Heat a contact and more carriers get over its barrier. Most of that increase is the Boltzmann factor, $e^{-\Phi/kT}$, where $\Phi$ is the height of the barrier top above the Fermi level. I have divided that factor out of the saturation current $J_0$, so what remains is a count of the states that can carry current over the top. The teal points are for holes in a single layer of WSe₂, leaving sideways over a barrier fixed at 0.30 eV. They come from a numerical sum over states in a model with a parabolic band, no scattering and no tunnelling.

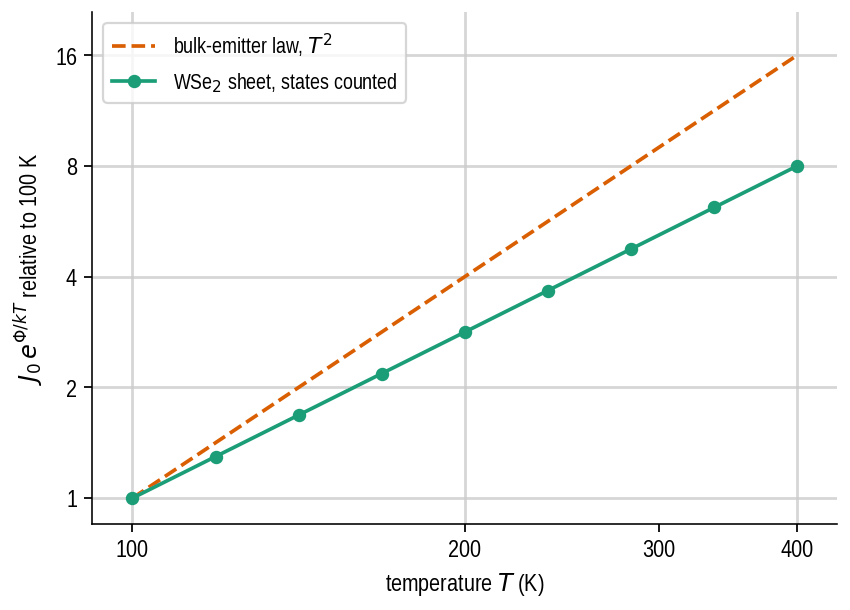

Both axes are logarithmic, and each horizontal grid line is a doubling of the one below. From the left edge of the data to the right, the temperature doubles twice. Follow the dashed orange line, the law for a bulk emitter: it climbs four intervals. Four doublings for two gives the power 2.

Now do the same for the teal line. Count its intervals up to 400 K and divide by two. Keep that number.

Here is where it comes from. Carriers cross with energies up to roughly $kT$ above the top, and that window supplies one power of $T$. Motion along the barrier is free, and the thermal spread of momentum in each such direction grows as $\sqrt{T}$. With $d$ free directions along the barrier,

$$J_0\,e^{\Phi/kT}\propto T^{\,1+d/2}.$$

A bulk emitter has $d=2$, a sheet has $d=1$. Check the second against your count.

Let's use the rule on something that isn't drawn: a thin wire with a single occupied subband, emitting from its end. Nothing is left to move along the barrier, so $d=0$. Put your finger on the teal point at 400 K. Going from bulk to sheet removed one direction, and the gap above your finger is its price. The wire loses one more direction, so its line ends the same distance below. Read the value off the axis: the temperature has gone up by that same factor, as a linear law requires.

This matters when you extract a barrier from data. Suppose you divide the wire's current by $T^2$, out of habit, and plot the logarithm against $1/T$. The slope absorbs the surplus power, and the barrier comes out too low by $kT$ for each power you overcounted. For the wire that is one full power, about 26 meV at room temperature. For the sheet, take the difference between the two slopes on the screen and you have your correction.

The plot you fit will still look nearly straight, because the exponential dominates it. So count the free directions before you fit. And if your contact has a sharp metal edge, check the tunnelling too: it can bring a temperature dependence of its own, and then this count no longer fixes the power.